\section{Electron shading factor of trenches and round holes}

A trench of width $w$ and a round hole of radius $R=w/2$ both have vertical walls, a flat floor and depth $d$. Their aspect ratio is $A=d/w$. Electrons arrive from above with an intensity $I$, the number per unit time, per unit solid angle and per unit area normal to the path. The intensity is the same at every point of the opening and for every downward direction. On an open horizontal surface, with $\theta$ measured from the vertical, the flux is
\begin{equation}
\Gamma_0=\int_0^{2\pi}\!\!\int_0^{\pi/2} I\cos\theta\,\sin\theta\,d\theta\,d\varphi=\pi I .
\label{eq:open}
\end{equation}
This is the cosine law. Paths are straight, and every electron that meets a wall is absorbed there. The shading factor is the electron flux averaged over the floor, divided by $\Gamma_0$. The results to be derived are
\begin{equation}
S_{\rm tr}=\sqrt{1+A^2}-A,\qquad
S_{\rm hole}=\left(\sqrt{1+A^2}-A\right)^2 .
\label{eq:result}
\end{equation}
The trench is infinitely long. Both cavities are convex, so a straight path from the opening to the floor meets no wall on its way. The floor therefore receives exactly those electrons whose lines cross both the opening and the floor.

\subsection{First derivation: local flux, then floor average}

\paragraph{Trench.}
Let $y$ run along the trench. Describe a direction by its angle $\beta$ out of the cross-section and its projected angle $\alpha$ from the vertical within the cross-section. Then $\cos\theta=\cos\beta\cos\alpha$ and $d\Omega=\cos\beta\,d\beta\,d\alpha$. The share of the open flux per unit $\alpha$ is
\begin{equation}
\frac{1}{\Gamma_0}\frac{d\Gamma}{d\alpha}
=\frac{\cos\alpha}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
=\frac{\cos\alpha}{2}.
\label{eq:alpha}
\end{equation}
A floor point at distance $x$ from the left wall sees the opening between the two upper edges. Integrating \eqref{eq:alpha} between the corresponding angles gives the local relative flux
\begin{equation}
g(x)=\frac12\left[\frac{x}{\sqrt{x^2+d^2}}+\frac{w-x}{\sqrt{(w-x)^2+d^2}}\right].
\label{eq:gtrench}
\end{equation}
The two terms have equal averages over $0<x<w$, so
\begin{equation}
S_{\rm tr}=\frac1w\int_0^w\frac{x\,dx}{\sqrt{x^2+d^2}}
=\frac{\sqrt{w^2+d^2}-d}{w}=\sqrt{1+A^2}-A .
\end{equation}

\paragraph{Round hole.}
Take a floor point at radius $r$ and an element $s\,ds\,d\varphi$ of the opening at radius $s$, where $\varphi$ is the azimuth between them. Their squared distance is $\ell^2=a-b\cos\varphi$, with $a=d^2+r^2+s^2$ and $b=2rs$. The element subtends the solid angle $d\,s\,ds\,d\varphi/\ell^3$, and $\cos\theta=d/\ell$. Hence
\begin{equation}
g(r)=\frac{d^2}{\pi}\int_0^R s\,ds\int_0^{2\pi}\frac{d\varphi}{(a-b\cos\varphi)^2}.
\end{equation}
Since $a-b=d^2+(r-s)^2>0$, the standard integral $\int_0^{2\pi}d\varphi/(a-b\cos\varphi)=2\pi/\sqrt{a^2-b^2}$ applies. Differentiating it with respect to $a$ and changing the sign gives
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{(a-b\cos\varphi)^2}=\frac{2\pi a}{(a^2-b^2)^{3/2}} .
\end{equation}
Set $t=s^2$ and $q(t)=(t+d^2+r^2)^2-4r^2t$. The remaining integrand is a total derivative:
\begin{equation}
g(r)=\int_0^{R^2}\frac{d^2(t+d^2+r^2)}{q^{3/2}}\,dt
=\left[\frac{t-r^2-d^2}{2\sqrt{q(t)}}\right]_0^{R^2}.
\end{equation}
The derivative of the bracket has the numerator $q-(t-r^2-d^2)(t+d^2-r^2)=2(t+d^2+r^2)\,d^2$ over $2q^{3/2}$, which confirms the step. The lower limit contributes $+\tfrac12$, so
\begin{equation}
g(r)=\frac12\left[1-\frac{r^2+d^2-R^2}{\sqrt{(r^2+d^2+R^2)^2-4R^2r^2}}\right].
\label{eq:ghole}
\end{equation}
For the floor average put $u=r^2$ and
\begin{equation}
Q(u)=u^2+2(d^2-R^2)\,u+(d^2+R^2)^2 ,
\end{equation}
which is the radicand in \eqref{eq:ghole}. Because $Q'(u)=2(u+d^2-R^2)$, the fraction in \eqref{eq:ghole} is the derivative of $\sqrt{Q}$. Therefore
\begin{align}
S_{\rm hole}&=\frac{1}{R^2}\int_0^{R^2}g\,du
=\frac12\left[1-\frac{\sqrt{Q(R^2)}-\sqrt{Q(0)}}{R^2}\right]\nonumber\\
&=\frac12\left[2+\frac{d^2}{R^2}-\frac{d\sqrt{d^2+4R^2}}{R^2}\right].
\end{align}
With $R=w/2$ and $d=Aw$ this becomes
\begin{equation}
S_{\rm hole}=(1+A^2)+A^2-2\sqrt{1+A^2}\,A=\left(\sqrt{1+A^2}-A\right)^2 .
\end{equation}

\subsection{Second derivation: counting lines}

This route never evaluates the flux at a floor point. Remove the walls in thought and let downward lines of intensity $I$ fill all space. The lines that cross both opening and floor are the same as before, and $I$ is constant along each of them.

\paragraph{Trench.}
Consider a plane strip parallel to the trench, with width $L$ and unit normal $\mathbf n$ of any orientation. Count crossings in both senses, per unit time and unit trench length. Since $|\mathbf\Omega\cdot\mathbf n|$ is even in the direction $\mathbf\Omega$, the downward hemisphere contributes half of the full-sphere integral, which is $2\pi$:
\begin{equation}
N(L)=IL\int_{\rm down}|\mathbf\Omega\cdot\mathbf n|\,d\Omega=\pi IL=\Gamma_0L .
\label{eq:strip}
\end{equation}
The crossing rate depends on the width of the strip and not on its tilt.

In the cross-section, draw the diagonal $D=\sqrt{w^2+d^2}$ from the upper right to the lower left corner. It forms a triangle with the opening $w$ and the left wall $d$. Apart from a set of zero measure, a line that enters the triangle crosses exactly two sides. Let $n_{wd}$, $n_{wD}$ and $n_{dD}$ be the crossing rates of the three pairs of sides, divided by $\Gamma_0$. Translation invariance along $y$ makes the rate per unit length the same on both sides of a pair. Equation \eqref{eq:strip} gives
\begin{equation}
n_{wd}+n_{wD}=w,\quad n_{wd}+n_{dD}=d,\quad n_{wD}+n_{dD}=D,
\end{equation}
and so
\begin{equation}
n_{wd}=\frac{w+d-D}{2}.
\end{equation}
By symmetry the right wall intercepts the same number. Lines through the opening that reach neither wall reach the floor:
\begin{equation}
S_{\rm tr}=\frac{w-2n_{wd}}{w}=\frac{D-d}{w}=\sqrt{1+A^2}-A .
\end{equation}

\paragraph{Round hole.}
The rims of the opening and the floor lie on one sphere, centred on the axis at half depth, with radius $\rho=\sqrt{R^2+d^2/4}$. The opening plane cuts off an upper cap and the floor plane a lower cap. Each has height $h=\rho-d/2$ and area $C=2\pi\rho h$.

A line through both discs leaves the ball once through each cap. Conversely, a segment that joins the two caps stays inside the ball and crosses both planes there, hence within the discs. The lines that join the caps are thus the lines that join the discs.

For cap elements $dC_1$ and $dC_2$ a distance $\ell$ apart, the connecting chord makes the same angle $\chi$ with both sphere normals, and $\ell=2\rho\cos\chi$. The rate carried between them is
\begin{equation}
dN=I\,\frac{\cos^2\chi\;dC_1\,dC_2}{\ell^2}=\frac{I}{4\rho^2}\,dC_1\,dC_2 .
\end{equation}
The kernel is constant, so the integration is a product of areas:
\begin{equation}
N=\frac{IC^2}{4\rho^2}=\pi^2Ih^2 .
\end{equation}
Division by the open rate $\Gamma_0\pi R^2=\pi^2IR^2$ gives
\begin{equation}
S_{\rm hole}=\left(\frac{h}{R}\right)^2
=\left(\frac{\sqrt{R^2+d^2/4}-d/2}{R}\right)^2
=\left(\sqrt{1+A^2}-A\right)^2 .
\end{equation}
The square comes from the two equal caps.

\subsection{Spaces between aluminium lines}

Take long parallel aluminium lines with spaces of $w=300$ nm and a total height of $d=1000$ nm from the floor of the space to the top of the stack. The aspect ratio is $A=3.33$. The floor receives the fraction $S_{\rm tr}=0.147$ of the open electron flux, and the side walls take the fraction 0.853 of the electrons that enter. Equation \eqref{eq:gtrench} gives a local fraction of 0.148 on the midline and 0.144 at the foot of a wall. A round hole with the same depth and a diameter equal to the space has $S_{\rm hole}=0.0215$.

Suppose that singly charged positive ions arrive vertically, with the same flux $\Gamma_0$ on an open surface, and that all surfaces are still uncharged. Every ion that enters above the floor reaches it. The floor of the space then gains positive charge at the mean rate $e\Gamma_0(1-S_{\rm tr})$ per unit area, where $e$ is the elementary charge.

For deep features, $\sqrt{1+A^2}-A=1/(\sqrt{1+A^2}+A)$ shows that, as $A\to\infty$, $A\,S_{\rm tr}\to1/2$ and $A^2S_{\rm hole}\to1/4$.

The shading factor falls faster with aspect ratio for the round hole than for the trench, and both curves approach their deep-feature limits from below. The plot shows $S_{\rm tr}$ and $S_{\rm hole}$ against $A$ on logarithmic axes, with the limits as straight lines and the aspect ratio of the aluminium lines marked. At this mark the limit exceeds the full result by 2.2 % for the trench and by 4.5 % for the hole.

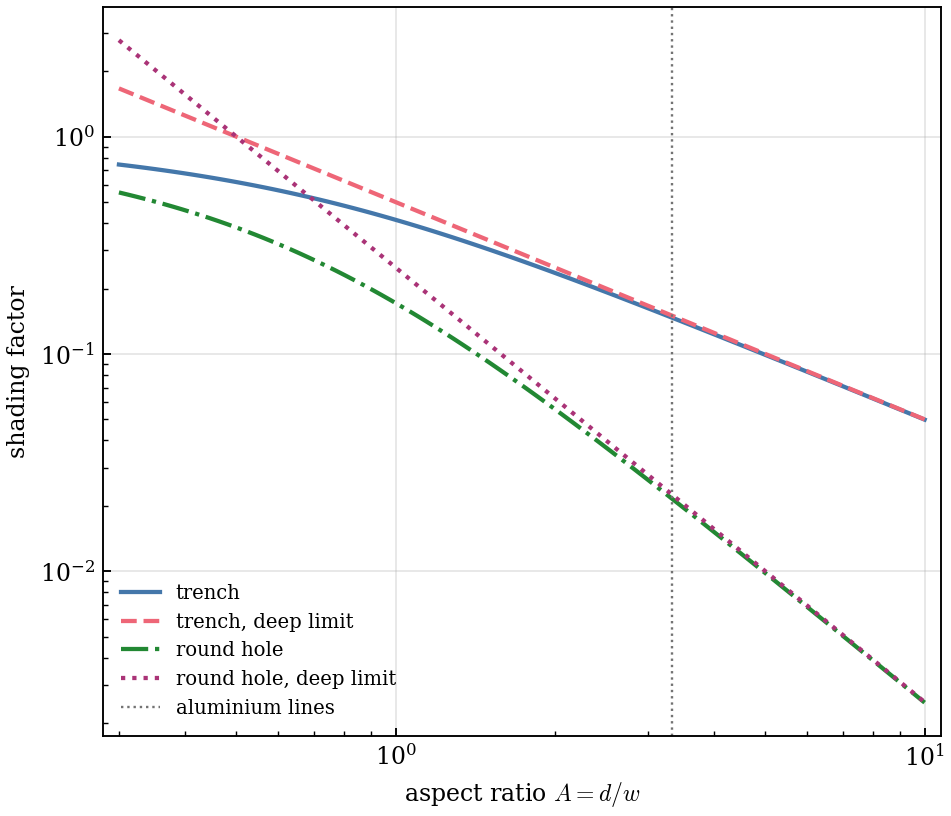

\subsection{What each route assumes}

Both routes assume an intensity that is uniform over the opening and isotropic over the downward hemisphere, straight paths without deflection or collisions, and walls that neither reflect nor emit electrons. Both take vertical walls and a flat floor, with an infinitely long trench or a circular hole.

\begin{itemize}
\item The first route uses isotropy to take $I$ out of the angular integral at each floor point. If $I$ depended on $\theta$, the same geometry would hold with $I(\theta)$ kept inside the integral. The route also yields the flux profiles \eqref{eq:gtrench} and \eqref{eq:ghole}.
\item The second route uses isotropy more deeply. For the trench it needs a crossing rate that is independent of the tilt of a strip, and for the hole it needs a constant kernel on the sphere. With a $\theta$-dependent $I$ the proofs of both steps no longer apply. The route yields the floor average without a profile.
\end{itemize}